# Does a bowed membrane obey K² = 2x/(g₀ − x)?

**Question.** For a voltage-biased parallel-plate resonator on a linear spring, with initial gap $g_0$ and static displacement $x$, I get $K^2=C_m/(C_0+C_m)=2x/(g_0-x)$, which rises to 1 at pull-in, $x=g_0/3$. My transducer is a silicon nitride membrane over an air gap, held at its rim. Where does the derivation use a flat moving plate, and what changes if the membrane bows?

---

**Answer.** Flatness enters through the form of the capacitance, $C\propto1/(g_0-x)$. Bowing adds $8\sigma^2(x/g_0)^2$ to $K^2$ at leading order, where $\sigma^2$ is the variance of the normalised deflection shape.

**Where flatness enters**

Let $x$ be the area-averaged displacement towards the fixed electrode, $k$ its linear spring constant and $C(x)$ the capacitance. Primes denote $d/dx$. At bias $V$, static balance and the quasi-static small-signal equations are

$$kx=\tfrac12V^2C',\qquad \left(k-\tfrac12V^2C''\right)\delta x=VC'\,\delta v,\qquad \delta q=C\,\delta v+VC'\,\delta x .$$

The clamped capacitance is $C_0=C(x)$, and the motion adds $C_m=V^2C'^2/(k-\tfrac12V^2C'')$. Eliminating $V^2=2kx/C'$ gives

$$K^2=\frac{2xC'}{C\,(1-xC''/C')+2xC'} .$$

So far, no shape has been assumed. A flat plate has $C\propto1/(g_0-x)$, hence $CC''=2C'^2$. The denominator then reduces to $C$, and $K^2=2xC'/C=2x/(g_0-x)$.

**Letting it bow**

Keep one collective mode: the local displacement is $x\psi$, with fixed shape $\psi$ and area averages $\langle\psi\rangle=1$, $\langle\psi^2\rangle=1+\sigma^2$. Take the electrode to be a conducting film covering the membrane's lower face, the air permittivity to be $\varepsilon_0$, and the slopes to be small enough for the local parallel-plate formula. With $u=x/g_0$ and area $A$,

$$C=\frac{\varepsilon_0A}{g_0}\left\langle\frac1{1-u\psi}\right\rangle=\frac{\varepsilon_0A}{g_0}\left[1+u+(1+\sigma^2)u^2+\dots\right].$$

Inserting this in $K^2$ gives

$$K^2=\frac{2u\,[1+2(1+\sigma^2)u+\dots]}{1+(1-2\sigma^2)u+\dots}=2u+2u^2+8\sigma^2u^2+O(u^3).$$

The first two terms are the flat-plate expansion, so the first correction is

$$\boxed{\Delta K^2=8\sigma^2\left(\frac{x}{g_0}\right)^2}$$

**How large is it here?**

For a circular membrane of radius $a$ under uniform tension, take the shape produced by uniform pressure, $\psi=2(1-r^2/a^2)$. Then $\sigma^2=1/3$, and the full capacitance is

$$C=\frac{\varepsilon_0A}{g_0}\,\frac{-\ln(1-2u)}{2u}.$$

For an assumed gap of 200 nm and an assumed mean displacement of 10 nm:

| Quantity | Value |
|---|---|
| Flat-plate $K^2$ | 0.105 |
| First correction | 0.00667 |
| $K^2$ from the full $C(x)$ | 0.113 |

The first correction is 6.3% of the flat-plate value. The full difference is 7.8%.

**What happens at pull-in?**

Pull-in occurs when $k=\tfrac12V^2C''$, or $xC''=C'$. There $C_m$ diverges and $K^2\to1$, for the bowed shape as for the flat one. The position moves, though: this model's membrane pulls in at a mean displacement of 44.0 nm, against 66.7 nm for the flat plate. At the membrane's pull-in point, the flat-plate formula would give $K^2=$ 0.565.

Inserting the membrane's full $C(x)$ in the general expression for $K^2$ gives the upper curve, plotted against mean displacement almost to the membrane's pull-in, with the gap held at 200 nm. The flat-plate formula falls increasingly below it, and adding the first correction makes up only part of the difference as the membrane's $K^2$ climbs towards 1.

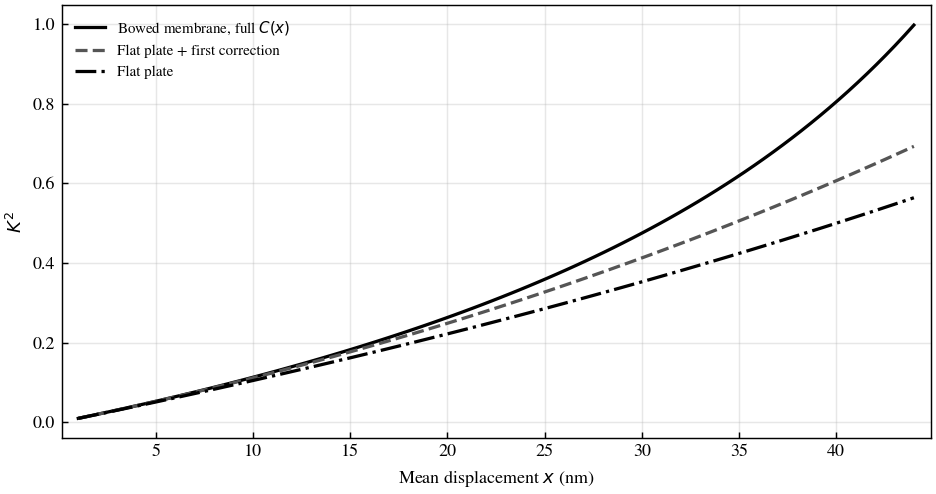

So the endpoint $K^2=1$ survives bowing, while $x=g_0/3$ and the curve leading to it belong to the flat plate.